# Cryotrapping of hydrogen in carbon dioxide frost

## One site, three states

**Student:** The claim is that a hydrogen molecule striking a growing carbon dioxide frost is captured for good with probability

$$P=\frac{sJ_c\tau}{N_0+J_c\tau}.\tag{1}$$

Here $s$ is the initial sticking probability of hydrogen and $\tau$ its mean residence time on a surface that is not growing. $J_c$ is the net flux of the condensing carrier, carbon dioxide, in molecules per unit area and time, and $N_0$ is the number of carrier molecules per unit area in a monolayer. What is the least I have to assume to get this?

**Lecturer:** One site with three states is enough. The premises are these.

1. The surface consists of $N_0$ equivalent sites per unit area, each the top of a column of carrier molecules.
2. A hydrogen molecule that strikes a site sticks with probability $s$ and is otherwise reflected. Low coverage means that it meets no other hydrogen molecule.
3. An exposed hydrogen molecule desorbs with a constant probability per unit time, $k_d=1/\tau$.
4. Carrier molecules condense on each site at random, at a constant rate, independently of one another and of the hydrogen. For now none evaporates, so the rate per site is $k_b=J_c/N_0$.
5. One carrier molecule on top buries the hydrogen molecule. While buried, it neither desorbs nor moves.

We follow one impact at time $t=0$. Afterwards the molecule is exposed (E), buried (B) or back in the gas (G).

**Student:** Why three states? It is either on the frost or off it.

**Lecturer:** A competition needs two different final states and one state from which both can be reached. With the total rate $\Gamma=k_b+k_d$, the probabilities obey

$$\frac{d}{dt}\begin{pmatrix}p_E\\p_B\\p_G\end{pmatrix}=\begin{pmatrix}-\Gamma&0&0\\k_b&0&0\\k_d&0&0\end{pmatrix}\begin{pmatrix}p_E\\p_B\\p_G\end{pmatrix},\tag{2}$$

starting from $p_E=s$, $p_B=0$ and $p_G=1-s$. The first row is a simple decay. Inserting its solution in the other two rows and integrating gives

$$\begin{aligned}p_E&=s\,e^{-\Gamma t},\\ p_B&=s\,\frac{k_b}{\Gamma}\left(1-e^{-\Gamma t}\right),\\ p_G&=1-s+s\,\frac{k_d}{\Gamma}\left(1-e^{-\Gamma t}\right).\end{aligned}\tag{3}$$

The three add up to 1 at every time. Permanent capture is the long-time limit of $p_B$:

$$P=s\,\frac{k_b}{k_b+k_d}=s\,\frac{x}{1+x},\qquad x=\frac{k_b}{k_d}=\frac{J_c\tau}{N_0}.\tag{4}$$

Multiplying numerator and denominator by $N_0$ gives (1). The parameter $x$ is the mean number of monolayers deposited in one residence time.

**Student:** I would have multiplied the burial rate by the time spent on the surface and written $P=sk_b\tau=sx$.

**Lecturer:** The product is right, but the time is not $\tau$. Burial also ends the exposure, so the mean exposed time of a molecule that has stuck is

$$\int_0^\infty e^{-\Gamma t}\,dt=\frac1\Gamma=\frac{\tau}{1+x}.$$

Multiply this by $sk_b$ and you have (4). Your $sx$ is its leading term for $x\ll1$. For $x\gg1$, $P$ approaches the ceiling $s$, because a reflected molecule is not there to be buried.

## Numbers

**Student:** Then show me where a frost lies between those limits.

**Lecturer:** Take a model frost with the assumed values $s$ = 0.5 and $N_0$ = 8 × 10¹⁴ cm$^{-2}$. Let the residence time at the frost temperature $T$ follow an Arrhenius law,

$$\tau=\tau_0\exp\!\left(\frac{E_d}{k_BT}\right),\tag{5}$$

where $k_B$ is Boltzmann's constant, with an assumed prefactor $\tau_0$ = 10⁻¹³ s and an assumed desorption energy $E_d$ = 50 meV. We hold these four parameters independent of temperature. The numbers that follow belong to this model and are not measured properties of carbon dioxide frost.

Set the carrier flux to $J_c$ = 4 × 10¹⁵ cm$^{-2}$ s$^{-1}$ and the temperature to 20 K. Then $k_b$ = 5 s$^{-1}$ and $k_d$ = 2.52 s$^{-1}$, so $x$ = 1.99, and the mean exposed time is 0.133 s. Of all impacts, a fraction 0.500 is reflected, 0.167 sticks and desorbs, and 0.333 is buried. At the same flux, other temperatures give:

| $T$ (K) | $\tau$ (s) | $x$ | $P$ |
|---|---|---|---|
| 18 | 9.99 | 49.9 | 0.490 |
| 19 | 1.83 | 9.15 | 0.451 |
| 20 | 0.398 | 1.99 | 0.333 |
| 21 | 0.0999 | 0.499 | 0.167 |
| 22 | 0.0284 | 0.142 | 0.0623 |

**Student:** Since $J_c$ and $\tau$ enter as a product, I can make up for a warmer frost with more carrier.

**Lecturer:** You can, at a cost that is exponential in $1/T$. To reach $P=fs$ with $0<f<1$, equation (4) requires

$$J_c=\frac{f}{1-f}\,\frac{N_0}{\tau}.$$

For nine tenths of the ceiling this is 1.81 × 10¹⁶ cm$^{-2}$ s$^{-1}$ at 20 K and 2.53 × 10¹⁷ cm$^{-2}$ s$^{-1}$ at 22 K. Conversely, $P=s/2$ means $x=1$, which by (5) occurs at

$$T_{1/2}=\frac{E_d}{k_B\ln\!\left[N_0/(J_c\tau_0)\right]},\tag{6}$$

provided $J_c\tau_0<N_0$. Our flux gives $T_{1/2}$ = 20.5 K, and ten times that flux gives 22.3 K.

## Why a ratio and not an exponential?

**Student:** I still distrust the form. A monolayer takes the time $t_1=N_0/J_c$ to grow. The chance of not desorbing for that long is $e^{-t_1/\tau}$, so I get

$$P_{\rm fixed}=s\,e^{-1/x}.$$

**Lecturer:** You have made every molecule wait the same time. Let $w(t)$ be the probability density of the wait between sticking and being covered. Desorption is independent of that wait, and the molecule survives it with probability $e^{-t/\tau}$, so

$$P=s\int_0^\infty w(t)\,e^{-t/\tau}\,dt.\tag{7}$$

Premise 4 gives $w=k_be^{-k_bt}$, and the integral returns $sk_b/(k_b+k_d)$. The mean wait is $t_1$, the same as yours. But $e^{1/x}>1+1/x$, so $e^{-1/x}<x/(1+x)$. The short waits gain more survival than the long waits lose, and your result lies below (4).

**Student:** Then let the growth be orderly in a fairer way. Each site is covered at regular intervals $t_1$, and the hydrogen arrives at a random moment in between.

**Lecturer:** Now $w=1/t_1$ for $0<t<t_1$ and zero afterwards, and (7) gives

$$P_{\rm regular}=s\,x\left(1-e^{-1/x}\right).\tag{8}$$

This shares with (4) the leading term $sx$ at small $x$ and the limit $s$ at large $x$. It lies above (4), since $1-e^{-1/x}>1/(1+x)$ is the same inequality rearranged. At 20 K the fixed wait gives 0.302, random arrival gives 0.333, and regular covering gives 0.393.

All three use the same $s$, $\tau$, $J_c$ and $N_0$. Those four quantities therefore do not determine $P$ by themselves, and the random arrival in premise 4 is part of statement (1).

Compare random arrival with regular covering and the fixed wait, each plotted against $x$ at $s$ = 0.5, with a vertical line for our model frost at 20 K, where $x$ = 1.99. Regular covering lies above (4) and the fixed wait below it at every $x$, although all three approach the ceiling $s$ when $x$ is large. At small $x$, random arrival and regular covering merge into $sx$, while the fixed wait, which allows no short waits, falls off exponentially in $1/x$.

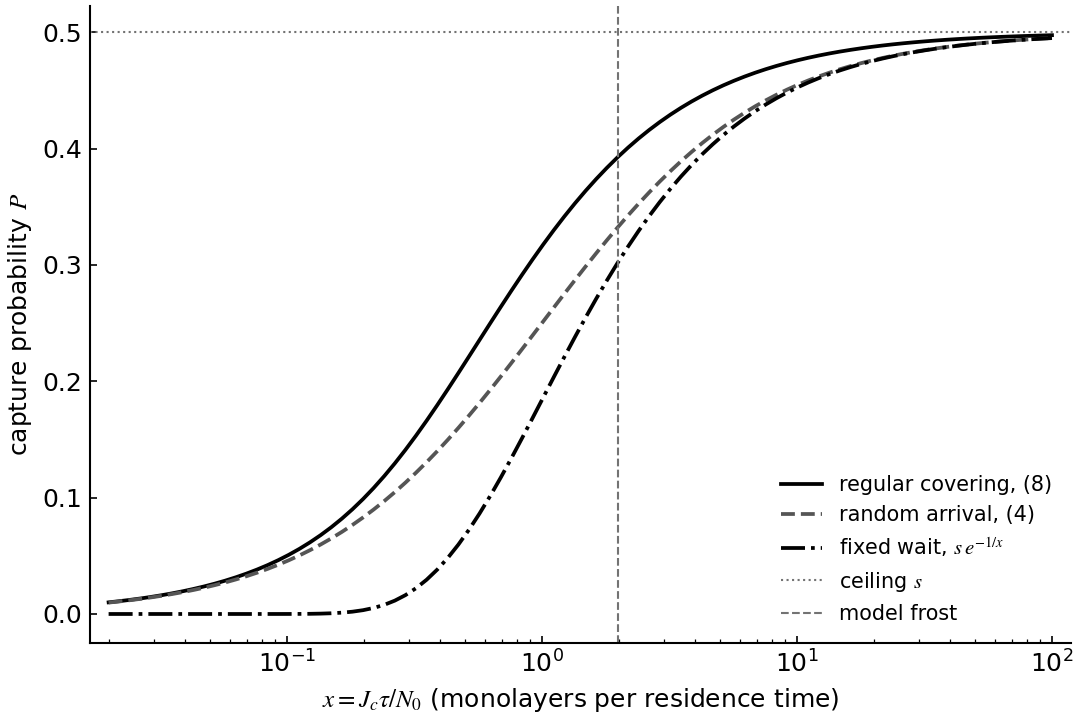

## Why the net flux?

**Student:** You forbade the carrier to evaporate, so your gross and net fluxes are equal. If the covering molecule can leave, the hydrogen is exposed again and has another chance to desorb. Three states cannot tell me which flux belongs in (1).

**Lecturer:** For that we need the depth $n$, the number of carrier molecules above the hydrogen. Let carrier molecules condense on a column at rate $a$, and let the top one evaporate at rate $b$, with $r=b/a<1$. At low coverage the growth rate is that of the hydrogen-free columns, so

$$J_c=N_0(a-b).$$

The depth rises by one at rate $a$ and, for $n\ge1$, falls by one at rate $b$. At $n=0$ the hydrogen desorbs at rate $k_d$, whether or not it has been covered before, and the carrier molecule beneath it stays in place.

First declare the molecule captured when it reaches a depth $L$. Let $c_n$ be the probability that this happens before desorption, starting from depth $n$. Weighting each possible next event by its rate gives

$$\begin{aligned}(a+k_d)\,c_0&=a\,c_1,\\ (a+b)\,c_n&=a\,c_{n+1}+b\,c_{n-1}\quad(1\le n\le L-1),\\ c_L&=1.\end{aligned}\tag{9}$$

The first line says $c_1-c_0=(k_d/a)c_0$. The second says that each difference $c_{n+1}-c_n$ is $r$ times the one before. The $L$ differences add up to $1-c_0$, so

$$1-c_0=\frac{k_d}{a}\,c_0\,\frac{1-r^L}{1-r}.$$

Solving for $c_0$ and multiplying by the sticking probability gives

$$P_L=s\,\frac{k_L}{k_L+k_d},\qquad k_L=\frac{a-b}{1-r^L}.\tag{10}$$

**Student:** For $L=1$ that is $k_L=a$, the gross flux. So I was right to worry.

**Lecturer:** With $L=1$ you declare the first covering permanent, although it can now be undone. A molecule cannot wander among finitely many depths forever without desorbing, so one that stays for good must reach every depth. Permanent capture is therefore the limit $L\to\infty$. There $r^L\to0$ and

$$k_L\to a-b=\frac{J_c}{N_0}.$$

This is (1) again, with the net flux, for any $r<1$. As far as the final outcome is concerned, the whole column acts as the three-state model with $k_b=a-b$.

For a numerical case, replace carbon dioxide by a fictitious volatile carrier with an assumed ratio $r$ = 0.5. Keep the values of $s$, $N_0$ and the net flux $J_c$, and give hydrogen the same residence time as before, $\tau$ = 0.398 s. For this fictitious carrier, (10) gives:

| Depth $L$ counted as capture | $k_L$ (s$^{-1}$) | $P_L$ |
|---|---|---|
| 1 | 10 | 0.400 |
| 2 | 6.67 | 0.363 |
| 4 | 5.33 | 0.340 |
| $\infty$ | 5 | 0.333 |

## From one molecule to the whole surface

**Student:** The general statement concerns a surface under a steady stream of hydrogen, and you have followed a single molecule. How low must the coverage be for the two to agree?

**Lecturer:** Return to a carrier that does not evaporate. Let $\Phi$ be the incident hydrogen flux and $\theta$ the fraction of sites that hold an exposed hydrogen molecule. Assume that an occupied site reflects further hydrogen and that burial leaves a fresh empty site on top. The balance per unit area is

$$N_0\frac{d\theta}{dt}=s\Phi(1-\theta)-\frac{N_0\theta}{\tau}-J_c\theta,\tag{11}$$

where the terms on the right are sticking, desorption and burial. In the steady state,

$$\theta=\frac{s\Phi\tau}{N_0+J_c\tau+s\Phi\tau}.\tag{12}$$

The buried flux is $J_c\theta$, so the captured fraction of the incident flux is

$$P_\Phi=\frac{J_c\theta}{\Phi}=\frac{sJ_c\tau}{N_0+J_c\tau+s\Phi\tau}=(1-\theta)\,P.\tag{13}$$

The surface falls short of the single-molecule result by the relative amount $\theta$. Low coverage thus means $s\Phi\tau\ll N_0+J_c\tau$, and (1) is the limit $\Phi\to0$. Dividing the buried flux by $J_c$ shows that $\theta$ is also the number of hydrogen molecules stored per carrier molecule.

**Student:** Does your example meet that condition, and what does it pump?

**Lecturer:** Let the incident hydrogen be a Maxwellian gas of molecular mass $m$, pressure $p$ and temperature $T_g$. Kinetic theory gives $\Phi=p/\sqrt{2\pi mk_BT_g}$. Define the pumping speed per unit area, $S$, as the buried flux divided by the number density $p/(k_BT_g)$:

$$S=P_\Phi\sqrt{\frac{k_BT_g}{2\pi m}}.\tag{14}$$

With $m$ = 2.016 amu, $p$ = 10⁻⁶ Pa and $T_g$ = 300 K, the flux is $\Phi$ = 1.07 × 10¹³ cm$^{-2}$ s$^{-1}$. On the model frost at 20 K this gives $\theta$ = 8.90 × 10⁻⁴, so the condition is met: $P_\Phi$ = 0.3324, against $P$ = 0.3327 from the three states. The pumping speed is 147 m³/s per square metre of frost. Raising the carrier flux without limit at fixed $s$ and $\tau$ would bring it to the ceiling set by sticking, 222 m³/s per square metre.